## Growth-rate-optimal incomplete dose

A model HfO₂ process alternates a slow TEMAHf dose of length $t\ge 0$ with a saturating oxidant dose in a small, fast-purged chamber. The TEMAHf pressure is constant during its dose, and adsorption is first order in free sites with time constant $T_s$. The growth per cycle is then $g(1-e^{-t/T_s})$, where $g$ is its saturated value. All other steps take a fixed time $t_0>0$. With $x=t/T_s$ and $x_0=t_0/T_s$, the growth per time is

$$R(x)=\frac{g}{T_s}\,\frac{1-e^{-x}}{x+x_0}.$$

The numbers use $t_0=1$ s and the assumed values $T_s=2$ s and $g=0.1$ nm. The task is to find the dose that maximises $R$.

### Wrong attempt

*This attempt contains an error, and its answer is wrong.*

1. Setting $R'(x)=0$ gives $e^{x}=1+x+x_0$.
2. With $w=-(1+x+x_0)$ this becomes $we^{w}=-e^{-1-x_0}$.
3. Hence $w=W_0(-e^{-1-x_0})$, with $W_0$ the principal Lambert branch.
4. Therefore $x=-1-x_0-W_0(-e^{-1-x_0})=-1.20$, and the "optimal" dose is $t=-2.40$ s.

### Symptom

The dose time is negative. The cycle time $t_0+t=-1.40$ s and the growth per cycle, $-0.231$ nm, are negative too. Their quotient is positive, $0.166$ nm/s, so the rate alone does not reveal the error by its sign.

### Faulty line

Line 3 is at fault. Since $x_0>0$, the argument $-e^{-1-x_0}$ lies between $-1/e$ and $0$, where the equation for $w$ has two real solutions:

$$-1<W_0<0,\qquad W_{-1}<-1.$$

The principal branch gives $x+x_0=-1-W_0<0$, which is a negative cycle time for every $x_0>0$. An admissible dose has $x\ge 0$, so $w=-(1+x+x_0)<-1$. This requires $W_{-1}$.

### Mended derivation

Differentiation gives

$$R'(x)=\frac{g}{T_s}\,\frac{N(x)}{(x+x_0)^2},\qquad N(x)=e^{-x}(1+x+x_0)-1.$$

For $x\ge0$, $N'(x)=-e^{-x}(x+x_0)<0$. Moreover, $N(0)=x_0>0$ and $N\to-1$ as $x\to\infty$. Thus $N$ has one zero at positive $x$, and $R$ rises before it and falls after it. This zero is the maximum over all admissible doses:

$$\boxed{e^{x}=1+x+x_0,\qquad x=-1-x_0-W_{-1}\!\left(-e^{-1-x_0}\right)}$$

At any stationary point,

$$R''(x)=-\frac{g}{T_s}\,\frac{e^{-x}}{x+x_0}.$$

This is negative at the mended root. At the wrong root $x+x_0<0$, so $R''>0$: the principal branch locates a local minimum of the formula continued to negative times.

For the model process, $x=0.858$ and $t=1.72$ s. The dose reaches a fraction $1-e^{-x}=0.576$ of the saturated growth per cycle, and the maximum rate is $0.0212$ nm/s.

The two Lambert branches give dose times of opposite sign over the whole plotted range of the fixed time $t_0$, with $T_s=2$ s held constant. The optimal dose, from $W_{-1}$, lengthens as $t_0$ grows, whereas the root from $W_0$ moves further below zero.

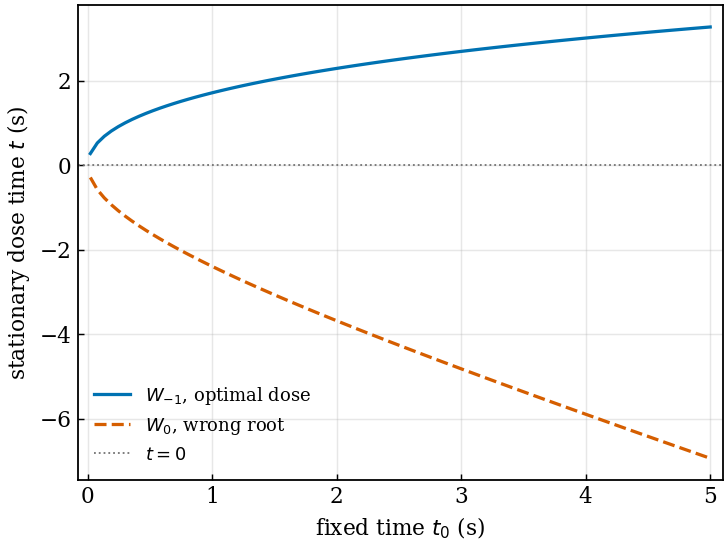

### Size of the error

Subtracting the two roots gives the error in dose time,

$$t_{\text{wrong}}-t_{\text{right}}=-T_s\,(W_0-W_{-1})=−4.11\ \text{s},$$

with both branches evaluated at $-e^{-1-x_0}$. At a stationary point $R=(g/T_s)e^{-x}$, so the wrong root also overstates the maximum rate, by the factor

$$e^{x_{\text{right}}-x_{\text{wrong}}}=7.81.$$